# ρ-type doubling of $^2\Sigma$ states

A linear molecule in a $^2\Sigma$ state has electron spin $\tfrac12$ and no electronic orbital angular momentum about its axis. If the spin were independent of the rotation, each rotational level would carry a twofold spin degeneracy. A coupling between the two makes the energy depend on their relative orientation. The resulting splitting of the rotational levels is called **ρ-type doubling**, or spin doubling.

## Premises and conventions

Angular momenta are measured in units of $\hbar$. Hamiltonians and energies are divided by Planck's constant $h$, so they are frequencies. Let $\mathbf R$ be the angular momentum of the rotating nuclei, $\mathbf L$ the orbital angular momentum of the electrons and $\mathbf S$ their spin, and define

$$\mathbf N=\mathbf R+\mathbf L,\qquad \mathbf J=\mathbf N+\mathbf S .$$

The laboratory axes are $X,Y,Z$. The axes $x,y,z$ are fixed in the molecule, with $z$ along the line of the nuclei. Spherical harmonics and ladder operators have Condon–Shortley phases. In a transition, a prime marks the upper level and a double prime the lower one.

The derivation rests on six premises.

1. The nuclei form a rigid linear rotor whose rotational constant $B_0$ is the same in all electronic states considered. Vibration and centrifugal stretching are left out.
2. The electron spin is $S=\tfrac12$. Nuclear spins are left out, and there is no static external field.
3. The orbital states considered are a $\Sigma^+$ state, taken as the zero of electronic energy, and a degenerate pair $\Pi_x,\Pi_y$ at the energy $E_\Pi$. The members of the pair transform like $x$ and $y$.
4. The spin enters the Hamiltonian through the spin–orbit operator $A\,\mathbf L\cdot\mathbf S$, with a constant $A$.
5. For the rotational quantum numbers $N$ of interest, $|A|$ and $B_0(N+1)$ are small compared with $|E_\Pi|$, and the matrix elements of $\mathbf L$ are at most of order one. Energies are kept through second order in the coupling between $\Sigma$ and $\Pi$.
6. The molecule has no centre of inversion, and in the $\Sigma$ state it has a permanent dipole moment $\mu$ along its axis. It interacts with weak radiation in the electric dipole approximation. Transition moments are taken in zeroth order in the mixing of $\Sigma$ and $\Pi$.

## The spin–rotation Hamiltonian

### Separating the coupling terms

Point nuclei on a line have no angular momentum about that line. Physical states therefore obey $R_z=0$, or $N_z=L_z$, and the rotational energy is $B_0(R_x^2+R_y^2)$. With $\mathbf R=\mathbf N-\mathbf L$ the Hamiltonian is

$$H=H_{\rm el}+B_0\left[(N_x-L_x)^2+(N_y-L_y)^2\right]+A\,\mathbf L\cdot\mathbf S , \tag{1}$$

where $H_{\rm el}$ is the spin-free electronic Hamiltonian. This operator does not depend on how the $x$ and $y$ axes are turned about $z$. It thus commutes with $N_z-L_z$ and does not lead out of the physical states.

To expand the squares we need to know which operators commute. The components $L_i$, with $i=x,y,z$, act on the electron coordinates referred to the molecular axes. The components $N_i$ act on the three Euler angles that orient those axes. The components $S_i=\mathbf e_i\cdot\mathbf S$ act on the spin and depend on the Euler angles through the unit vectors $\mathbf e_i$. Hence each $L_i$ commutes with each $N_j$ and each $S_j$. In addition, $N_i$ commutes with the spin component $S_i$ of the same index, because $N_i$ does not act on the spin and generates rotations about $\mathbf e_i$, which leave $\mathbf e_i$ unchanged.

The expansion contains the term $B_0(L_x^2+L_y^2)$. It is purely electronic and axially symmetric, so it does not connect $\Sigma$ with $\Pi$. We count it as part of $H_{\rm el}$ and of the electronic energies in premise 3. What remains is

$$H=H_{\rm el}+B_0(N_x^2+N_y^2)+AL_zS_z+V, \tag{2}$$

with

$$V=L_xW_x+L_yW_y,\qquad W_i=AS_i-2B_0N_i . \tag{3}$$

The operator $V$ collects the two ways in which the perpendicular components of $\mathbf L$ are coupled: to the spin through $A$, and to the rotation through $B_0$.

### Electronic matrix elements

Under the reflection $y\to-y$ the states $\Sigma^+$ and $\Pi_x$ are even, while $\Pi_y$ and the operator $L_x$ are odd. So $L_x$ connects $\Sigma^+$ with $\Pi_y$, and its elements between $\Sigma^+$ and either $\Sigma^+$ or $\Pi_x$ vanish. The reflection $x\to-x$ shows in the same way that $L_y$ connects $\Sigma^+$ with $\Pi_x$ and with neither of the other two states. A rotation by a right angle about $z$ carries one nonvanishing element into the other, up to a sign, so they have a common modulus:

$$\left|\langle\Pi_y|L_x|\Sigma\rangle\right|=\left|\langle\Pi_x|L_y|\Sigma\rangle\right|\equiv\ell . \tag{4}$$

Finally, $L_z|\Sigma\rangle=0$ by the definition of a $\Sigma$ state. The constraint $N_z=L_z$ then gives $N_z=0$ on all physical states that belong to it.

### Perturbation theory

We apply degenerate perturbation theory with $H_{\rm el}$ as the unperturbed Hamiltonian. The result is an effective operator that acts on the rotation and the spin within the $\Sigma$ state.

In first order, $V$ and $AL_zS_z$ give nothing, because all three components of $\mathbf L$ have zero expectation value. Since $N_z=0$, the rotational term gives $B_0\mathbf N^2$. The spin degeneracy is intact at this order.

In second order, $V$ takes the molecule to a $\Pi$ state and back. By premise 5 the energy denominator is $E_\Pi$. The path through $\Pi_y$ uses $L_xW_x$ twice, and the path through $\Pi_x$ uses $L_yW_y$ twice, so no product of $W_x$ with $W_y$ appears:

$$H^{(2)}=-\frac{1}{E_\Pi}\sum_{p=\Pi_x,\Pi_y}\langle\Sigma|V|p\rangle\langle p|V|\Sigma\rangle=-\frac{\ell^2}{E_\Pi}\left(W_x^2+W_y^2\right). \tag{5}$$

Because $N_i$ and $S_i$ commute, the squares can be multiplied out as for numbers:

$$W_x^2+W_y^2=A^2(S_x^2+S_y^2)-4AB_0(N_xS_x+N_yS_y)+4B_0^2(N_x^2+N_y^2).$$

For spin $\tfrac12$ the square of any component is $\tfrac14$, so the first term is $A^2/2$. In the other two terms we may add $N_zS_z=S_zN_z$ and $N_z^2$, both of which vanish on the $\Sigma$ state. The brackets then become scalar products, and

$$H^{(2)}=-\frac{A^2\ell^2}{2E_\Pi}+\frac{4AB_0\ell^2}{E_\Pi}\,\mathbf N\cdot\mathbf S-\frac{4B_0^2\ell^2}{E_\Pi}\,\mathbf N^2 . \tag{6}$$

The constant shifts all levels equally and is absorbed in the zero of energy. Adding the first-order term gives the effective Hamiltonian

$$\boxed{H_{\rm eff}=B\,\mathbf N^2+\gamma\,\mathbf N\cdot\mathbf S} \tag{7}$$

with

$$B=B_0\left(1-\frac{4B_0\ell^2}{E_\Pi}\right),\qquad \gamma=\frac{4AB_0\ell^2}{E_\Pi}. \tag{8}$$

The **spin–rotation constant** $\gamma$ is the cross term of the two couplings in (3). Rotation mixes some $\Pi$ character into the $\Sigma$ state and so induces an orbital angular momentum along $\mathbf N$, on which the spin–orbit operator acts. By (8), $\gamma$ has the sign of $A/E_\Pi$.

If premise 4 is extended by a direct coupling $\gamma_{\rm d}\,\mathbf N\cdot\mathbf S$, first-order theory adds $\gamma_{\rm d}$ to $\gamma$ and leaves the form (7) unchanged. The results below follow from that form and from premise 6, whatever the origin of $\gamma$.

## The energy levels

With $N_z=0$ the rotational wave function does not depend on the third Euler angle. It is a spherical harmonic $|N,m\rangle=Y_{Nm}(\theta,\phi)$ of the polar angles of the molecular axis, with $N=0,1,2,\dots$. Including the spin, there are $2(2N+1)$ states for each $N$.

The operator $\mathbf N^2$ commutes with every laboratory component of $\mathbf N$ and of $\mathbf S$, and therefore with $\mathbf N\cdot\mathbf S=N_XS_X+N_YS_Y+N_ZS_Z$ and with $H_{\rm eff}$. Since $H_{\rm eff}$ is a scalar under joint rotations of axis and spin, it also commutes with $\mathbf J^2$ and $J_Z$. Its eigenstates can thus be labelled $|N,J,M\rangle$. The addition rule for angular momenta gives $J=N\pm\tfrac12$ for $N\ge1$, and the single value $J=\tfrac12$ for $N=0$.

Squaring $\mathbf J=\mathbf N+\mathbf S$ gives $2\,\mathbf N\cdot\mathbf S=\mathbf J^2-\mathbf N^2-\mathbf S^2$. The eigenvalues of $\mathbf N\cdot\mathbf S$ are therefore

$$\tfrac12\left[J(J+1)-N(N+1)-\tfrac34\right]. \tag{9}$$

For $J=N+\tfrac12$ we have $J(J+1)=N^2+2N+\tfrac34$, and the square bracket equals $N$. For $J=N-\tfrac12$ we have $J(J+1)=N^2-\tfrac14$, and the bracket equals $-(N+1)$. By convention the two series of levels are named $F_1$ and $F_2$:

$$\boxed{\begin{aligned}F_1(N)&=BN(N+1)+\tfrac12\gamma N, & J&=N+\tfrac12,\quad N\ge0,\\ F_2(N)&=BN(N+1)-\tfrac12\gamma(N+1), & J&=N-\tfrac12,\quad N\ge1.\end{aligned}} \tag{10}$$

Their difference is the ρ-type doubling,

$$\boxed{F_1(N)-F_2(N)=\gamma\left(N+\tfrac12\right),\qquad N\ge1.} \tag{11}$$

The splitting grows linearly with $N$, and $F_1$ lies above $F_2$ when $\gamma$ is positive. The level $N=0$ is neither split nor shifted: it consists of $F_1(0)=0$, and no level $F_2(0)$ exists.

The degeneracies $2J+1$ are $2N+2$ for $F_1$ and $2N$ for $F_2$, which together account for all $2(2N+1)$ states. The shifts weighted with these degeneracies cancel,

$$(2N+2)\,\frac{\gamma N}{2}-2N\,\frac{\gamma(N+1)}{2}=0 ,$$

so the weighted mean of each doublet stays at $BN(N+1)$.

Inversion of all coordinates multiplies the rotational state of a $\Sigma^+$ molecule by $(-1)^N$ and leaves the spin unchanged. The two members of a doublet therefore have the same parity. The two levels that share a value of $J$, namely $N=J-\tfrac12$ and $N=J+\tfrac12$, have opposite parities, so no interaction invariant under inversion can mix them.

## The eigenfunctions

Line strengths require the eigenfunctions. In laboratory components, with $N_\pm=N_X\pm iN_Y$ and $S_\pm=S_X\pm iS_Y$,

$$\mathbf N\cdot\mathbf S=N_ZS_Z+\tfrac12\left(N_+S_-+N_-S_+\right).$$

For given $N$ and $M$ this operator acts on the two product states $|N,M-\tfrac12\rangle|\!\uparrow\rangle$ and $|N,M+\tfrac12\rangle|\!\downarrow\rangle$, where the arrows denote $S_Z=\pm\tfrac12$. Introduce the abbreviation

$$\kappa=N+\tfrac12 .$$

The ladder operator has the element $\langle N,m+1|N_+|N,m\rangle=\sqrt{N(N+1)-m(m+1)}$, which for $m=M-\tfrac12$ equals $\sqrt{\kappa^2-M^2}$. The diagonal elements of $N_ZS_Z$ are $\tfrac12(M-\tfrac12)$ and $-\tfrac12(M+\tfrac12)$. In this basis, therefore,

$$\mathbf N\cdot\mathbf S=-\frac14\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac12\begin{pmatrix}M&\sqrt{\kappa^2-M^2}\\ \sqrt{\kappa^2-M^2}&-M\end{pmatrix}. \tag{12}$$

The second matrix has zero trace and determinant $-\kappa^2$, so its eigenvalues are $\pm\kappa$. Those of $\mathbf N\cdot\mathbf S$ are $-\tfrac14\pm\tfrac12\kappa$, that is $N/2$ and $-(N+1)/2$, in agreement with (9).

For the eigenvalue $+\kappa$, the components $(u,v)$ of the eigenvector satisfy $\sqrt{\kappa^2-M^2}\,v=(\kappa-M)\,u$. Normalization then gives

$$u=\sqrt{\frac{\kappa+M}{2\kappa}},\qquad v=\sqrt{\frac{\kappa-M}{2\kappa}} . \tag{13}$$

The other eigenvector is the orthogonal one, $(-v,u)$. Hence

$$\begin{aligned}|F_1;N,M\rangle&=u\,|N,M-\tfrac12\rangle|\!\uparrow\rangle+v\,|N,M+\tfrac12\rangle|\!\downarrow\rangle,\\ |F_2;N,M\rangle&=-v\,|N,M-\tfrac12\rangle|\!\uparrow\rangle+u\,|N,M+\tfrac12\rangle|\!\downarrow\rangle.\end{aligned} \tag{14}$$

For $M=\pm\kappa$ there is a single product state. It belongs to $F_1$, and (14) includes this case because the coefficient of the missing state vanishes. The coefficients contain neither $B$ nor $\gamma$, so the line strengths derived from them are independent of both constants.

## Selection rules and line strengths

### Transition moments

By premise 6 the dipole operator is $\mu\,\mathbf e_z$. Its laboratory component along $Z$ is $\mu\cos\theta$, which conserves $M$ and does not act on the spin. The recurrence relation of the spherical harmonics reads

$$\cos\theta\;Y_{Nm}=c_{N,m}Y_{N+1,m}+c_{N-1,m}Y_{N-1,m},\qquad c_{N,m}=\sqrt{\frac{(N+1)^2-m^2}{(2N+1)(2N+3)}} . \tag{15}$$

It gives the selection rule $\Delta N=\pm1$. In particular, there is no electric dipole transition between the two members of one doublet.

From here on, $N$ and $\kappa$ refer to the lower level of a transition $N+1\leftarrow N$. Since $(2N+1)(2N+3)=4\kappa(\kappa+1)$, the coefficients for $m=M-\tfrac12$ (spin up) and $m=M+\tfrac12$ (spin down) factorize as

$$c_\uparrow=\sqrt{\frac{(\kappa+M)(\kappa+1-M)}{4\kappa(\kappa+1)}},\qquad c_\downarrow=\sqrt{\frac{(\kappa-M)(\kappa+1+M)}{4\kappa(\kappa+1)}} .$$

Let $u',v'$ be the coefficients (13) of the upper level, obtained by replacing $\kappa$ with $\kappa+1$. The spin states are orthogonal, so each matrix element of $\cos\theta$ is the sum of a spin-up and a spin-down contribution. There are four combinations of lower and upper level.

For $F_1(N+1)\leftarrow F_1(N)$,

$$d_1=u'u\,c_\uparrow+v'v\,c_\downarrow=\frac{(\kappa+M)+(\kappa-M)}{4\kappa(\kappa+1)}\sqrt{(\kappa+1)^2-M^2}=\frac{\sqrt{(\kappa+1)^2-M^2}}{2(\kappa+1)} . \tag{16}$$

For $F_2(N+1)\leftarrow F_2(N)$,

$$d_2=v'v\,c_\uparrow+u'u\,c_\downarrow=\frac{(\kappa+1-M)+(\kappa+1+M)}{4\kappa(\kappa+1)}\sqrt{\kappa^2-M^2}=\frac{\sqrt{\kappa^2-M^2}}{2\kappa} . \tag{17}$$

For $F_2(N+1)\leftarrow F_1(N)$,

$$d_Q=-v'u\,c_\uparrow+u'v\,c_\downarrow=\frac{-(\kappa+M)(\kappa+1-M)+(\kappa-M)(\kappa+1+M)}{4\kappa(\kappa+1)}=-\frac{M}{2\kappa(\kappa+1)} . \tag{18}$$

For $F_1(N+1)\leftarrow F_2(N)$ the element is $-u'v\,c_\uparrow+v'u\,c_\downarrow$. Both products equal $\sqrt{(\kappa^2-M^2)[(\kappa+1)^2-M^2]}\,/\,[4\kappa(\kappa+1)]$, so they cancel. This transition, which would change $J$ by 2, is forbidden.

Three components remain. Those labelled 1 and 2 have $\Delta J=\Delta N=+1$ and are called the **main lines**. The one labelled $Q$ has $\Delta J=0$ and is called the **satellite**.

### Sums over orientation

Define the line strength $\mathcal S$ as the squared modulus of the matrix element of $\mathbf e_z$, summed over its three laboratory components and over the magnetic sublevels of both levels. The sum over sublevels singles out no direction in space, so the three components contribute equally and $\mathcal S=3\sum_M d^2$.

In all three cases $M$ may run from $-\kappa$ to $\kappa$. For line 2 the two end values do not occur in the lower level, but $d_2$ vanishes there. The sums needed are

$$\sum_{M=-\kappa}^{\kappa}1=2\kappa+1,\qquad \sum_{M=-\kappa}^{\kappa}M^2=\tfrac13\kappa(\kappa+1)(2\kappa+1).$$

Inserting (16), (17) and (18) gives

$$\begin{aligned}\mathcal S_1&=\frac{(2\kappa+1)(2\kappa+3)}{4(\kappa+1)}=\frac{2(N+1)(N+2)}{2N+3},\\ \mathcal S_2&=\frac{(2\kappa+1)(2\kappa-1)}{4\kappa}=\frac{2N(N+1)}{2N+1},\\ \mathcal S_Q&=\frac{2\kappa+1}{4\kappa(\kappa+1)}=\frac{2(N+1)}{(2N+1)(2N+3)} .\end{aligned} \tag{19}$$

Over a common denominator these strengths stand in the ratio

$$\mathcal S_1:\mathcal S_2:\mathcal S_Q=(N+2)(2N+1):N(2N+3):1 . \tag{20}$$

The three terms on the right add up to $4N^2+8N+3=(2N+1)(2N+3)$. It follows that

$$\mathcal S_1+\mathcal S_2+\mathcal S_Q=2(N+1), \tag{21}$$

and that the satellite carries the fraction $1/[(2N+1)(2N+3)]$ of the total. This fraction is one third for $N=0$ and falls as $1/(4N^2)$ for large $N$. The first term of (20) exceeds the second by $2(N+1)$, so line 1 is the stronger main line for every $N$.

### Emission rates and absorption

For a line of frequency $\nu$, the electric dipole formula for the Einstein coefficient of spontaneous emission is, in SI units,

$$\Gamma=\frac{16\pi^3\nu^3\mu^2}{3\varepsilon_0hc^3}\,\frac{\mathcal S}{2J'+1} . \tag{22}$$

The upper level $F_1(N+1)$ has $2J'+1=2N+4$ and decays through line 1. The upper level $F_2(N+1)$ has $2J'+1=2N+2$ and decays through lines 2 and $Q$. From (19),

$$\frac{\mathcal S_1}{2N+4}=\frac{\mathcal S_2+\mathcal S_Q}{2N+2}=\frac{N+1}{2N+3} .$$

Apart from the factors $\nu^3$, the two members of a doublet therefore decay at the same rate.

For a gas in thermal equilibrium at temperature $T$, the Einstein relations give the integrated absorption cross section per molecule. It is $c^2(2J'+1)\Gamma/(8\pi\nu^2)$ times the population difference between one lower and one upper sublevel:

$$\int\sigma\,d\nu=\frac{2\pi^2\nu\mu^2\mathcal S}{3\varepsilon_0hc}\,\frac{e^{-hF''/k_BT}}{\mathcal Z}\left(1-e^{-h\nu/k_BT}\right). \tag{23}$$

Here $F''$ is the energy (10) of the lower level and $\mathcal Z$ is the partition function. When $|\gamma|(N+1)$ is small compared with both $B$ and $k_BT/h$, the factors multiplying $\mathcal S$ agree to leading order among the components, and the intensities follow the ratio (20).

## The pure rotational spectrum

The line frequencies are differences of the levels (10). The rotational part is common to all three components and equals $B(N+1)(N+2)-BN(N+1)=2B(N+1)$. The spin parts are $\tfrac12\gamma[(N+1)-N]$ for line 1, $-\tfrac12\gamma[(N+2)-(N+1)]$ for line 2, and $-\tfrac12\gamma[(N+2)+N]$ for the satellite. Thus

$$\boxed{\begin{aligned}\nu_1&=2B(N+1)+\tfrac12\gamma, & N&\ge0,\\ \nu_2&=2B(N+1)-\tfrac12\gamma, & N&\ge1,\\ \nu_Q&=2B(N+1)-\gamma(N+1), & N&\ge0.\end{aligned}} \tag{24}$$

**Transitions with $N\ge1$.** Each consists of three lines. The two main lines form a doublet of spacing

$$\nu_1-\nu_2=\gamma , \tag{25}$$

which is independent of $N$. The spacing is constant because it is the difference between the splittings (11) of two successive levels, and these splittings are linear in $N$. The level splittings themselves appear as distances from the satellite. Lines 2 and $Q$ share their upper level, so $\nu_2-\nu_Q=\gamma(N+\tfrac12)$ is the splitting of the lower level. Lines 1 and $Q$ share their lower level, so $\nu_1-\nu_Q=\gamma(N+\tfrac32)$ is the splitting of the upper level.

**The transition $N=1\leftarrow0$.** Line 2 is absent, because its lower level does not exist; accordingly (19) gives $\mathcal S_2=0$. The spectrum consists of line 1, with $J'=\tfrac32$, and the satellite, with $J'=\tfrac12$:

$$\nu_1=2B+\tfrac12\gamma,\qquad \nu_Q=2B-\gamma,\qquad \nu_1-\nu_Q=\tfrac32\gamma,\qquad \mathcal S_1:\mathcal S_Q=2:1 . \tag{26}$$

The lowest transition is thus a doublet of spacing $\tfrac32|\gamma|$. Its lower level is unsplit, so it displays the whole splitting of the level $N=1$.

**Centre of gravity.** Weighting the displacements in (24) with the ratio (20) gives

$$\frac{\gamma}{2}\left[(N+2)(2N+1)-N(2N+3)-2(N+1)\right]=0 .$$

The strength-weighted mean frequency of each transition is therefore $2B(N+1)$, whatever the value of $\gamma$. For the lowest transition this result and (26) give both constants from the two line positions:

$$2B=\frac{2\nu_1+\nu_Q}{3},\qquad \gamma=\frac23\left(\nu_1-\nu_Q\right). \tag{27}$$

The strengths identify the lines and so fix the sign of $\gamma$: it is positive if the stronger line has the higher frequency, and negative otherwise.

The levels (10) and frequencies (24) hold for a rigid linear $^2\Sigma$ molecule without nuclear spin or static fields, described by (7) with constant $B$ and $\gamma$. The strengths (19) require premise 6 as well, and the expressions (8) for the constants rest on premises 3 to 5.

## Numerical illustration: an $N=1$–$0$ doublet near 87 GHz

Consider a model linear radical that stands in for ethynyl, C₂H, in a hydrocarbon process plasma, with its lowest rotational transition near 87 GHz. The model is taken to obey premises 1 to 6, so it has no hyperfine structure. Its parameters are assumed, and the results are those of the model, not measured properties of C₂H.

The assumed values are $B_0=$ 43.5 GHz, $A=$ −600 GHz, $E_\Pi=$ 120 THz, $\ell=$ 0.25 and $\mu=$ 0.8 D. The ratios that premise 5 requires to be small are $|A|/E_\Pi=$ 0.0050 and, for levels up to $N=2$, $3B_0/E_\Pi=$ 0.0011.

Equation (8) gives

$B=$ 43.4961 GHz and $\gamma=$ -54.4 MHz.

The spin–rotation constant is negative because $A$ is negative and the $\Pi$ state lies above the $\Sigma$ state. Hence $F_1$ lies below $F_2$ in each doublet. By (11) the separation is 81.6 MHz for $N=1$ and 135.9 MHz for $N=2$.

Equations (19) and (24) give the components of the two lowest transitions. The offset is measured from the centre of gravity $2B(N+1)$, and the share is the fraction of the total strength (21).

| $N'\leftarrow N''$ | Line | $J'\leftarrow J''$ | Frequency (GHz) | Offset (MHz) | $\mathcal S$ | Share (%) |
|---|---|---|---|---|---|---|
| $1\leftarrow0$ | 1 | $\tfrac32\leftarrow\tfrac12$ | 86.9649 | -27.2 | 1.33 | 66.7 |
| $1\leftarrow0$ | $Q$ | $\tfrac12\leftarrow\tfrac12$ | 87.0465 | 54.4 | 0.667 | 33.3 |
| $2\leftarrow1$ | 1 | $\tfrac52\leftarrow\tfrac32$ | 173.9570 | -27.2 | 2.40 | 60.0 |
| $2\leftarrow1$ | 2 | $\tfrac32\leftarrow\tfrac12$ | 174.0114 | 27.2 | 1.33 | 33.3 |
| $2\leftarrow1$ | $Q$ | $\tfrac32\leftarrow\tfrac32$ | 174.0930 | 108.8 | 0.267 | 6.7 |

The two lines of the $1\leftarrow0$ transition are $\tfrac32|\gamma|=$ 81.6 MHz apart, with the stronger one at the lower frequency. The main lines of the $2\leftarrow1$ transition are $|\gamma|=$ 54.4 MHz apart.

The main lines stay at a fixed distance $|\gamma|/2$ on either side of the centre of gravity, while the satellite moves away from it by $|\gamma|$ with each step in $N$. The plot shows the offsets (24) of the transitions $N+1\leftarrow N$ for $N\ge1$ and $\gamma=$ -54.4 MHz, drawn as continuous lines although only integer $N$ occur. The growing distances of the satellite from lines 2 and 1 are the ρ-type doublings of the lower and the upper level, respectively.

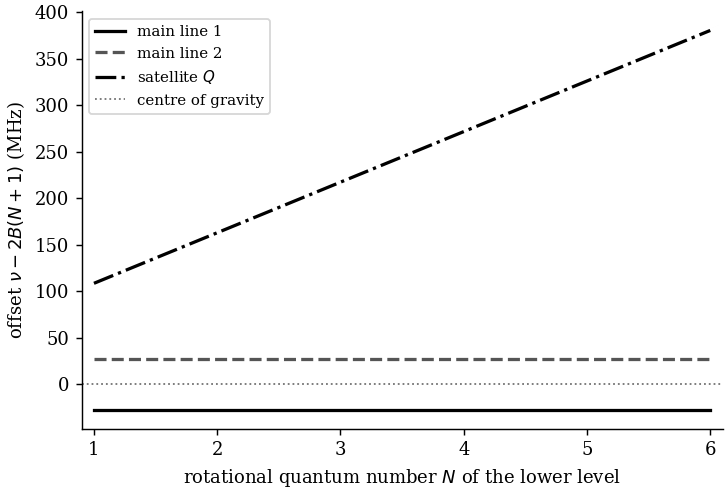

For the $1$–$0$ doublet, (22) gives emission rates of 1.633 × 10⁻⁶ s⁻¹ from $J'=\tfrac32$ and 1.638 × 10⁻⁶ s⁻¹ from $J'=\tfrac12$. Both lines have $\mathcal S/(2J'+1)=\tfrac13$, so the difference comes from the factor $\nu^3$.

In absorption the two lines start from the same level, so its Boltzmann factor and the partition function cancel from their ratio. Equation (23) then gives

$$\frac{\int\sigma_1\,d\nu}{\int\sigma_Q\,d\nu}=2\,\frac{\nu_1\left(1-e^{-h\nu_1/k_BT}\right)}{\nu_Q\left(1-e^{-h\nu_Q/k_BT}\right)} ,$$

which equals 1.996 at a gas temperature of 300 K.

Let the molecules have the mass $m_{\rm mol}=$ 25 amu and a Maxwell velocity distribution at this temperature, and leave out collisional broadening. The Doppler full width at half maximum is

$$\delta\nu=\nu\sqrt{\frac{8k_BT\ln2}{m_{\rm mol}c^2}} ,$$

which is 0.216 MHz at the centre of gravity, $\nu=2B=$ 86.9921 GHz. The spacing is 378 times this width, so the $N=1$–$0$ transition of the model appears as two resolved lines whose intensities are close to the ratio $2:1$.